# Convergence of the Krenciglowa–Kuo and Lee–Suzuki iterations for one model state

An effective Hamiltonian on a one-dimensional model space is a single number. It can equal any eigenvalue of the full Hamiltonian whose eigenvector overlaps the model state. The Krenciglowa–Kuo (KK) and Lee–Suzuki (LS) iterations compute this number from the same nonlinear equation. This page derives which eigenvalue each of them selects and how fast it gets there: KK selects by model-space weight, and LS by distance from the unperturbed energy.

## 1. Premises and notation

1. The Hamiltonian $H=H_0+V$ acts on a finite-dimensional space, and $H_0$ and $V$ are Hermitian.
2. The model space is spanned by one normalised state $|0\rangle$ with $H_0|0\rangle=E_0|0\rangle$. Its orthogonal complement is called the excluded space.
3. The part $|v\rangle$ of $V|0\rangle$ that lies in the excluded space is not zero.

Write $V_{00}=\langle0|V|0\rangle$, and let $H_Q$ be the block of the full $H$ within the excluded space. Then

$$H=\begin{pmatrix}E_0+V_{00}&\langle v|\\ |v\rangle&H_Q\end{pmatrix}.\tag{1}$$

In each eigenspace of $H_Q$ on which $|v\rangle$ has a nonzero projection, choose one basis vector $|k\rangle$ along that projection. The eigenvectors of $H_Q$ orthogonal to all these $|k\rangle$ are orthogonal to $|v\rangle$. By (1) they are eigenvectors of $H$ with no overlap with $|0\rangle$. Both iterations below build their vectors by applying functions of $H_Q$ to $|v\rangle$, so these states do not enter, and we remove them.

What remains of the excluded space has $N\ge1$ basis states, with

$$H_Q|k\rangle=\varepsilon_k|k\rangle,\qquad v_k=\langle k|v\rangle>0,$$

and the $\varepsilon_k$ are all different. From here on, $H$ means this matrix of dimension $N+1$.

## 2. The decoupling equation

Take a vector $|\omega\rangle$ in the excluded space and form the operator $\Omega=|\omega\rangle\langle0|$. Since $\langle0|\omega\rangle=0$, we have $\Omega^2=0$ and $e^{\pm\Omega}=1\pm\Omega$. The similarity transformation

$$\tilde H=(1-\Omega)\,H\,(1+\Omega)$$

leaves the eigenvalues unchanged. To apply $\tilde H$ to the model state, note first that $(1+\Omega)|0\rangle=|0\rangle+|\omega\rangle$. Equation (1) gives

$$H\big(|0\rangle+|\omega\rangle\big)=(E_0+R)|0\rangle+|v\rangle+H_Q|\omega\rangle,\qquad R=V_{00}+\langle v|\omega\rangle.\tag{2}$$

The factor $1-\Omega$ then subtracts $(E_0+R)|\omega\rangle$, so that

$$\tilde H|0\rangle=(E_0+R)|0\rangle+\Big[\,|v\rangle-(E_0+R-H_Q)|\omega\rangle\Big].$$

The model space is decoupled when the bracket vanishes:

$$(E_0+R-H_Q)|\omega\rangle=|v\rangle.\tag{3}$$

In that case $E=E_0+R$ is the effective Hamiltonian and $R$ is the effective interaction. By (2) and (3), $|\psi\rangle=|0\rangle+|\omega\rangle$ is an eigenvector of $H$ with eigenvalue $E$. Equation (3) is quadratic in $|\omega\rangle$, because $R$ depends on $|\omega\rangle$.

## 3. The Q-box, its roots and their weights

Component $k$ of (3) reads $(E-\varepsilon_k)\omega_k=v_k$. Since $v_k\neq0$, the energy $E$ differs from every $\varepsilon_k$, and

$$\omega_k=\frac{v_k}{E-\varepsilon_k}.\tag{4}$$

Inserting (4) into the definition of $R$ gives a scalar equation for the energy:

$$E=F(E)\equiv E_0+\hat Q(E),\qquad \hat Q(E)=V_{00}+\sum_{k=1}^{N}\frac{v_k^2}{E-\varepsilon_k}.\tag{5}$$

The function $\hat Q$ is the Q-box. We call the $\varepsilon_k$ its *poles* and the solutions of (5) the *roots*. Its slope is negative wherever it is defined:

$$\hat Q'(E)=-\sum_k\frac{v_k^2}{(E-\varepsilon_k)^2}.\tag{6}$$

The poles cut the real axis into $N+1$ intervals. On each of them $E-F(E)$ rises strictly from $-\infty$ to $+\infty$, so each interval holds one root. These $N+1$ roots $E_i$ are eigenvalues of $H$, and by counting they are all of its eigenvalues.

Let $|\Psi_i\rangle$ be the normalised eigenvector belonging to $E_i$. Its **model-space weight** is $\rho_i=|\langle0|\Psi_i\rangle|^2$. The unnormalised eigenvector $|\psi_i\rangle=|0\rangle+|\omega\rangle$ has $\langle0|\psi_i\rangle=1$, so by (4)

$$\frac1{\rho_i}=\langle\psi_i|\psi_i\rangle=1+\sum_k\frac{v_k^2}{(E_i-\varepsilon_k)^2}.$$

The sum on the right is the one in (6). Therefore

$$\boxed{\;\hat Q'(E_i)=-\frac{1-\rho_i}{\rho_i}\;}\tag{7}$$

Every weight lies strictly between 0 and 1. Completeness of the eigenvectors gives the sum rule

$$\sum_i\rho_i=\langle0|0\rangle=1.\tag{8}$$

## 4. The Krenciglowa–Kuo iteration

The KK iteration solves (3) with the energy of the previous step in place of $E_0+R$, and computes a new energy from the resulting vector. By (4) and (5) this amounts to

$$E^{(n)}=E_0+\hat Q\big(E^{(n-1)}\big)=F\big(E^{(n-1)}\big).\tag{9}$$

Superscripts count steps and subscripts label roots. The start is $E^{(0)}=E_0$ unless another is stated. We assume that no iterate falls on a pole.

If the sequence converges, its limit is a root. The limit cannot be a pole, because $|F|$ diverges there, and at any other point $F$ is continuous, so the limit obeys (5).

Fix a root $E_i$ and define the error $x_n=E^{(n)}-E_i$. On a pole-free interval around $E_i$, the mean value theorem gives

$$x_n=F'(\xi_n)\,x_{n-1},\tag{10}$$

with $\xi_n$ between $E_i$ and $E^{(n-1)}$. By (7), $|F'(E_i)|=(1-\rho_i)/\rho_i$, which is below 1 if and only if $\rho_i>1/2$. There are three cases.

### Weight above one half

Since $F'$ is continuous, there is an interval centred on $E_i$ on which $|F'|\le\kappa<1$. By (10), an iterate in this interval is followed by another one in it, and the error shrinks at least by the factor $\kappa$ at each step. The sequence converges to $E_i$. Then $\xi_n\to E_i$, and

$$\lim_{n\to\infty}\frac{x_n}{x_{n-1}}=-\frac{1-\rho_i}{\rho_i}.\tag{11}$$

The ratio is negative, so the iterates approach the root from alternate sides.

### Weight below one half

Now there is an interval around $E_i$ on which $|F'|\ge\kappa>1$. A sequence converging to $E_i$ would stay in this interval from some step on. By (10), its error would then grow at least by the factor $\kappa$ at every step. This contradicts convergence unless the error is already zero.

### Weight equal to one half

Here the slope is $-1$, and higher orders decide. Define $s_m=\sum_k v_k^2/(E_i-\varepsilon_k)^m$. Expanding each term of (5) about the root gives

$$F(E_i+x)-E_i=-s_2x+s_3x^2-s_4x^3+O(x^4),$$

and $s_2=1$ by (6) and (7). When this map is applied twice, the quadratic terms cancel:

$$x_{n+2}=x_n+2\,(s_4-s_3^2)\,x_n^3+O(x_n^4).\tag{12}$$

Apply the Cauchy–Schwarz inequality to the vectors with components $v_k/(E_i-\varepsilon_k)$ and $v_k/(E_i-\varepsilon_k)^2$. It gives $s_3^2\le s_2s_4=s_4$. Equality requires the two vectors to be proportional, and for distinct poles this means $N=1$.

For $N\ge2$ the cubic coefficient in (12) is therefore positive. A small nonzero error grows over every pair of steps, which rules out convergence. For $N=1$, Section 6 shows that a sequence not started on a root has period two.

### Result for KK

**Apart from sequences that land on a root after finitely many steps, the KK iteration converges only to a root with $\rho_i>1/2$. It converges to such a root from every sufficiently close start, with the error ratio (11).**

By (8), at most one root has a weight above one half, and there may be none. For an example, take $E_0+V_{00}=0$, two poles at $\pm\varepsilon$, and $v_1=v_2=\varepsilon$. The roots are $0$ and $\pm\sqrt3\,\varepsilon$. Equation (6) gives the slope $-2$ at each of them, so all three weights are $1/3$ and all three roots repel the iteration.

## 5. The Lee–Suzuki iteration

Measure the roots from the unperturbed energy, $\Delta_i=E_i-E_0$, and label them so that $|\Delta_1|\le|\Delta_2|\le\dots$. We add three premises.

4. $E_0$ is neither a pole nor a root.
5. One root is strictly nearest to $E_0$, so that $|\Delta_1|<|\Delta_2|$.
6. None of the inverse moments $\mu_n$ vanishes, where

$$\mu_n=\langle0|(H-E_0)^{-n}|0\rangle=\sum_i\frac{\rho_i}{\Delta_i^{\,n}},\qquad n=0,1,2,\dots\tag{13}$$

The second form follows by expanding $|0\rangle$ in eigenvectors, and $\mu_0=1$ by (8).

### The recursion

Rewrite (3) as $(E_0-H_Q)|\omega\rangle=|v\rangle-R|\omega\rangle$. In the product $R|\omega\rangle$, the LS iteration takes the vector from the previous step and $R$ from the current one:

$$(E_0-H_Q)|\omega_n\rangle=|v\rangle-R_n|\omega_{n-1}\rangle,\qquad R_n=V_{00}+\langle v|\omega_n\rangle,\tag{14}$$

starting from $|\omega_0\rangle=0$. The energy after $n$ steps is $E_0+R_n$.

To express (14) through the Q-box, set $g=(E_0-H_Q)^{-1}$, which exists by premise 4. Differentiating (5) gives the Taylor coefficients $\hat Q_m=\hat Q^{(m)}(E_0)/m!$ as

$$\hat Q_0=V_{00}+\langle v|g|v\rangle,\qquad \hat Q_m=(-1)^m\langle v|g^{m+1}|v\rangle\quad(m\ge1).\tag{15}$$

The first equation of (14) reads $|\omega_n\rangle=g|v\rangle-R_n\,g|\omega_{n-1}\rangle$. Substituting it into itself until $|\omega_0\rangle=0$ is reached gives

$$|\omega_n\rangle=\sum_{m=0}^{n-1}(-1)^m g^{m+1}|v\rangle\prod_{j=n-m+1}^{n}R_j,$$

where an empty product equals 1. Take the scalar product with $\langle v|$, add $V_{00}$ and use (15):

$$R_n=\hat Q_0+\sum_{m=1}^{n-1}\hat Q_m\prod_{j=n-m+1}^{n}R_j.\tag{16}$$

Every term of the sum contains $R_n$ once, so (16) is linear in $R_n$. Its solution is $R_1=\hat Q_0$ and, for $n\ge2$,

$$R_n=\frac{\hat Q_0}{1-\hat Q_1-\sum_{m=2}^{n-1}\hat Q_m\prod_{j=n-m+1}^{n-1}R_j}.\tag{17}$$

For $n=2$ the sum is empty. Equation (17) is the LS resummation. It uses the Q-box and its derivatives at the single energy $E_0$.

### Reduction to inverse iteration

Define $|\psi_n\rangle=|0\rangle+|\omega_n\rangle$, so that $|\psi_0\rangle=|0\rangle$. By (2),

$$(H-E_0)|\psi_n\rangle=R_n|0\rangle+|v\rangle-(E_0-H_Q)|\omega_n\rangle.$$

By (14), the last two terms add up to $R_n|\omega_{n-1}\rangle$. Hence

$$(H-E_0)|\psi_n\rangle=R_n|\psi_{n-1}\rangle.\tag{18}$$

The operator $H-E_0$ is invertible by premise 4. Each step thus applies its inverse and rescales the vector, and after $n$ steps

$$|\psi_n\rangle=R_1R_2\cdots R_n\,(H-E_0)^{-n}|0\rangle.$$

The normalisation $\langle0|\psi_n\rangle=1$ requires $R_1R_2\cdots R_n\,\mu_n=1$. By premise 6 this condition can be met at every step, so the iteration is well defined. Dividing the conditions for $n$ and $n-1$ gives

$$R_n=\frac{\mu_{n-1}}{\mu_n}.\tag{19}$$

### The limit and the rate

Subtract $\Delta_1$ from (19) and insert (13). The numerator becomes

$$\mu_{n-1}-\Delta_1\mu_n=\sum_i\rho_i\,(\Delta_i-\Delta_1)\,\Delta_i^{-n},$$

in which the term $i=1$ vanishes. Dividing numerator and denominator by $\rho_1\Delta_1^{-n}$ gives

$$R_n-\Delta_1=\frac{\sum_{i\ge2}(\rho_i/\rho_1)(\Delta_i-\Delta_1)(\Delta_1/\Delta_i)^n}{1+\sum_{i\ge2}(\rho_i/\rho_1)(\Delta_1/\Delta_i)^n}.\tag{20}$$

By premise 5, each ratio $\Delta_1/\Delta_i$ with $i\ge2$ has modulus below 1. The denominator tends to 1, and the numerator is bounded by a constant times $|\Delta_1/\Delta_2|^n$. Therefore $E_0+R_n\to E_1$.

If in addition $|\Delta_2|<|\Delta_3|$, or if there are just two roots, the term $i=2$ dominates the numerator at large $n$:

$$R_n-\Delta_1\sim\frac{\rho_2}{\rho_1}\,(\Delta_2-\Delta_1)\left(\frac{\Delta_1}{\Delta_2}\right)^n.$$

The ratio of successive errors then has the limit

$$\boxed{\;\lim_{n\to\infty}\frac{R_n-\Delta_1}{R_{n-1}-\Delta_1}=\frac{E_1-E_0}{E_2-E_0}\;}\tag{21}$$

### Result for LS

**Under premises 1–6, the LS iteration converges to the root nearest $E_0$, that is, to the nearest eigenvalue whose eigenvector overlaps the model state. When the second-nearest root is unique too, the error shrinks asymptotically by the factor $|E_1-E_0|/|E_2-E_0|$ per step.** The weights enter the prefactor of the error, but neither the limit nor the rate. Two consequences follow.

**The choice of $E_0$ selects the root.** Add $\lambda|0\rangle\langle0|$ to $H_0$ and subtract it from $V$, with $\lambda$ real. This moves $E_0$ by $\lambda$ and leaves $H$ and $F$ unchanged. The roots, the weights and the KK slopes stay the same, while all $\Delta_i$ shift. Any root can be made the LS limit by placing $E_0$ close enough to it. Premise 6 then holds too, since for $n\ge1$ the sum in the denominator of (20) is bounded in modulus by $|\Delta_1/\Delta_2|\,(1-\rho_1)/\rho_1$, which falls below 1.

**The Taylor series of the Q-box need not converge at the root.** Expanding (5) about $E_0$ gives $R=\sum_m\hat Q_mR^m$, a series whose radius of convergence is the distance from $E_0$ to the nearest pole. Equation (16) has the same coefficients, but it is a finite sum, and the proof of (20) makes no use of that radius. LS can therefore reach a root that lies beyond a pole.

## 6. Closed forms for one excluded state

For $N=1$ write $a=E_0+V_{00}$, $b=\varepsilon_1$ and $v=v_1$. Then $F(E)=a+v^2/(E-b)$, and the roots and weights are

$$E_\pm=\frac{a+b}{2}\pm\sqrt{\frac{(b-a)^2}{4}+v^2},\qquad \rho_\pm=\left[1+\frac{v^2}{(E_\pm-b)^2}\right]^{-1}.\tag{22}$$

Describe an energy $E$ by the variable

$$u=\frac{E-E_-}{E-E_+},\qquad E=\frac{E_--uE_+}{1-u}.\tag{23}$$

Convergence to $E_-$ means $u\to0$, and convergence to $E_+$ means $|u|\to\infty$. Define also

$$p=-\frac{\rho_+}{\rho_-},\qquad q=\frac{\Delta_-}{\Delta_+}=\frac{E_--E_0}{E_+-E_0}.$$

**KK.** Subtracting $E_\pm=F(E_\pm)$ from $F(E)$ gives

$$F(E)-E_\pm=-\frac{v^2\,(E-E_\pm)}{(E-b)(E_\pm-b)}.$$

The quotient of these two equations shows that one step multiplies $u$ by $(E_+-b)/(E_--b)$. From (22), $(E_+-b)(E_--b)=-v^2$, so this factor equals $-v^2/(E_--b)^2$. By (6), (7) and (8) it is $p$. Thus $u_n=p^nu_0$ for any start other than a root. For equal weights $p=-1$ and the sequence has period two, which completes the last case of Section 4.

**LS.** By (13) and (19),

$$R_n-\Delta_\mp=\frac{\rho_\pm\,(\Delta_\pm-\Delta_\mp)\,\Delta_\pm^{-n}}{\mu_n}.$$

The quotient of these two equations is the value of $u$ at the energy $E_0+R_n$, and it equals $p\,q^n$.

The KK start $E^{(0)}=E_0$ has $u_0=q$. The two iterations are therefore

$$u_n^{\mathrm{KK}}=q\,p^{\,n},\qquad u_n^{\mathrm{LS}}=p\,q^{\,n}\qquad(n\ge1).\tag{24}$$

The weight ratio and the distance ratio exchange roles. If $E_0$ lies midway between the roots, then $q=-1$ and LS has period two, so premise 5 cannot be dropped. The two sequences agree at $n=1$, and they agree at every step if $p=q$. That condition reads $\rho_+\Delta_++\rho_-\Delta_-=0$, and its left side is $\langle0|H-E_0|0\rangle=V_{00}$. For one excluded state and $V_{00}=0$, the two methods generate the same sequence.

## 7. Illustration: a model of 3s3d–3p² mixing in a ¹D state of Mg

Take the two valence electrons of Mg in the configurations $3s3d$ and $3p^2$, each coupled to $^1D$ with the same $M_L$. Both states have even parity, $L=2$ and $S=0$, so symmetry allows the electron–electron repulsion to mix them. We keep these two states, with $3s3d$ as the model state and $3p^2$ as the excluded state.

The diagonal element of $3s3d$ defines the zero of energy, $a=0$. We assume a $3p^2$ diagonal element $b$ = 1.2 eV, a coupling $v$ = 0.8 eV, and an unperturbed energy $E_0$ = 1.0 eV, so that $V_{00}=-E_0$. These are round model parameters, and the results below belong to the model, not to the real atom.

Equations (22) and (7) give:

| Root | Energy (eV) | Weight of $3s3d$ | Slope $\hat Q'$ | Root minus $E_0$ (eV) |
|---|---|---|---|---|
| $E_-$, mainly $3s3d$ | −0.400 | 0.800 | −0.250 | −1.40 |
| $E_+$, mainly $3p^2$ | 1.60 | 0.200 | −4 | 0.600 |

The lower root has a weight above one half, while the upper root is nearer to $E_0$. By (11), KK converges to $E_-$ with the error ratio −0.250. By (21), LS converges to $E_+$ with the error ratio −0.429.

The next table lists the energies in eV. Its second KK column starts above the upper root by $\delta$ = 0.01 eV. Steps 1 to 6 are computed from the recursions (9) and (17), and steps 10 and 15 from the closed forms of Section 6.

| $n$ | KK from $E_0$ | KK from $E_++\delta$ | LS, $E_0+R_n$ |
|---|---|---|---|
| 1 | -3.2000 | 1.5610 | -3.2000 |
| 2 | -0.1455 | 1.7730 | 0.7529 |
| 3 | -0.4757 | 1.1170 | 2.5191 |
| 4 | -0.3819 | -7.7091 | 1.3622 |
| 5 | -0.4046 | -0.0718 | 1.7228 |
| 6 | -0.3989 | -0.5032 | 1.5516 |
| 10 | -0.4000 | -0.4004 | 1.5983 |
| 15 | -0.4000 | -0.4000 | 1.6000 |

The KK run from $E_0$ and the LS run share their first step and then go to different eigenvalues of the same Hamiltonian. The KK run started beside $E_+$ is driven away from it, because the slope there has modulus 4, and it also ends at $E_-$.

A step from $E_-$ to $E_+$ appears in the LS energy when it is plotted against $E_0$, with $a=0$, $b$ = 1.2 eV and $v$ = 0.8 eV held fixed so that $H$ does not change. From $n=2$ to $n=6$ and $n=10$ the step sharpens and moves towards the midpoint of the roots, 0.600 eV, where the nearest root changes. The KK energy after ten steps lies at $E_-$, the root of larger weight, across the whole range, except for starts in a window around $E_+$ too narrow to be seen.

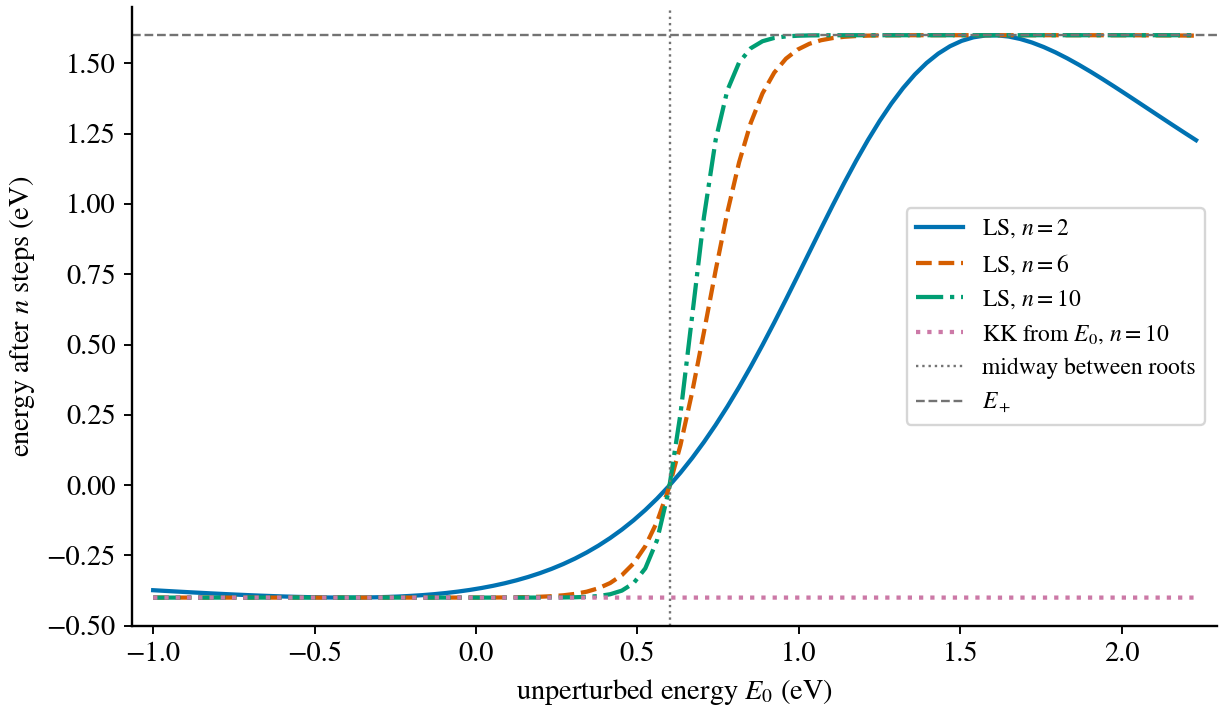

The pole at $b$ lies between $E_0$ and $E_+$. The Taylor series of the Q-box about $E_0$ has a radius of convergence of 0.200 eV, while the upper root is 0.600 eV away. By (15), successive terms $\hat Q_m\Delta_+^m$ with $m\ge1$ grow by the factor 3, so the series diverges at that root. From the same coefficients, the LS recursion converges to the mainly $3p^2$ state, whose weight in the model space is 0.200.